Student: My sputter tool holds argon at T₁ = 300 K and pressure p₁. The gauge, heated to T₂ = 400 K, reads its own pressure p₂. Its tube is a dead end, so how can the pressures differ?

Lecturer: A dead end forbids net flow, but two flows can cancel. Take an ideal gas of molar mass M, density ρ = pM/(RT) and viscosity μ(T), flowing steadily without inertia in a long tube of radius a. Let p and T be uniform over each cross-section, and let the mean free path, defined as λ = (μ/p)√(πRT/(2M)), be much smaller than a. Primes denote axial derivatives toward the gauge. Take the velocity at the wall to be thermal creep alone, (3/4)μT′/(ρT).

The smallest model of the axial velocity has two radial modes, a plug and a parabola:

u(r) = A + B(1 − r²/a²).

The wall condition fixes A = 3RμT′/(4Mp). The Stokes equation, (μ/r) d(r du/dr)/dr = p′, fixes B = −a²p′/(4μ). Zero net flow makes the area average A + B/2 vanish, so

pp′ = 6Rμ²T′/(Ma²).  (1)

Student: Two modes look like a truncation.

Lecturer: Anything you add must solve the homogeneous Stokes equation, so it has the form c₁ + c₂ ln r. Finite velocity on the axis removes c₂, and the wall condition removes c₁. Hence u = A(2r²/a² − 1): gas creeps toward the hot gauge along the wall and returns inside r = a/√2.

Now keep two sites, chamber and gauge, joined by one link. In (1), replace derivatives by difference quotients, and p and T by the means of their end values. Assume the hard-sphere law μ² = μ₁²T/T₁. The link's length cancels, leaving

p₂² − p₁² = 6Rμ₁²(T₂² − T₁²)/(Ma²T₁) ≡ C.  (2)

Student: But one link ignores the temperature profile.

Lecturer: Integrate (1) along any profile and you get the general statement:

p₂² − p₁² = [12R/(Ma²)] ∫ μ(T)² dT, from T₁ to T₂.  (3)

The profile drops out. Our link is the midpoint rule for this integral, so it reproduces (3) exactly when μ² is linear in T. For μ proportional to T, it would instead give the fraction 3(T₁ + T₂)²/[4(T₁² + T₁T₂ + T₂²)] of (3), which is 0.9932 at your temperatures.

Student: So the gauge error falls as 1/p?

Lecturer: The absolute error does. From (2),

p₂ − p₁ = √(p₁² + C) − p₁,

which approaches C/(2p₁) for p₁² ≫ C. The relative error then falls as C/(2p₁²).

Your 4 mm bore gives a = 2.0 mm. Give the model gas argon's atomic mass, 39.95 amu, and an assumed viscosity μ₁ = 2.2 × 10⁻⁵ Pa s. Then C = 35.3 Pa², and the model gauge reads high as follows, with λ taken at the gauge:

p₁ = 100 Pa: by 0.176 Pa, or 0.176 %; λ/a = 0.046

p₁ = 200 Pa: by 0.0881 Pa, or 0.0441 %; λ/a = 0.023

p₁ = 400 Pa: by 0.0441 Pa, or 0.0110 %; λ/a = 0.011

Student: Can I use (2) while sputtering at 1 Pa?

Lecturer: No. There λ/a is 3.4 at the chamber end, and we derived (2) for λ ≪ a.

Equation (2) belongs at higher pressures, where the plot shows its relative error (p₂ − p₁)/p₁ for your 4 mm bore and two wider ones, with T₁ = 300 K and T₂ = 400 K. The curves follow C/(2p₁²) closely, so doubling either the pressure or the bore cuts the error about fourfold. The vertical line marks p₁ = 46 Pa, where λ/a at the gauge reaches 1/10 in your tube; to its left, trust your tube's curve less and less.

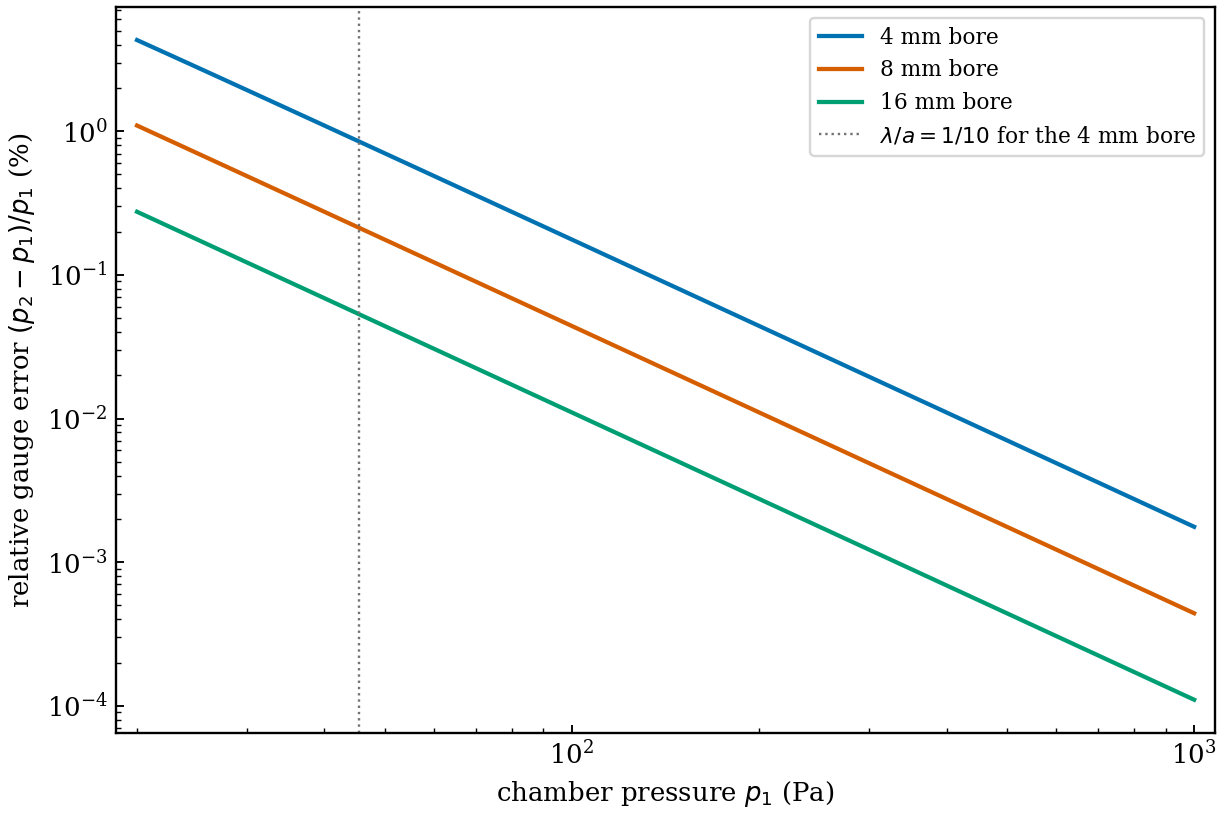

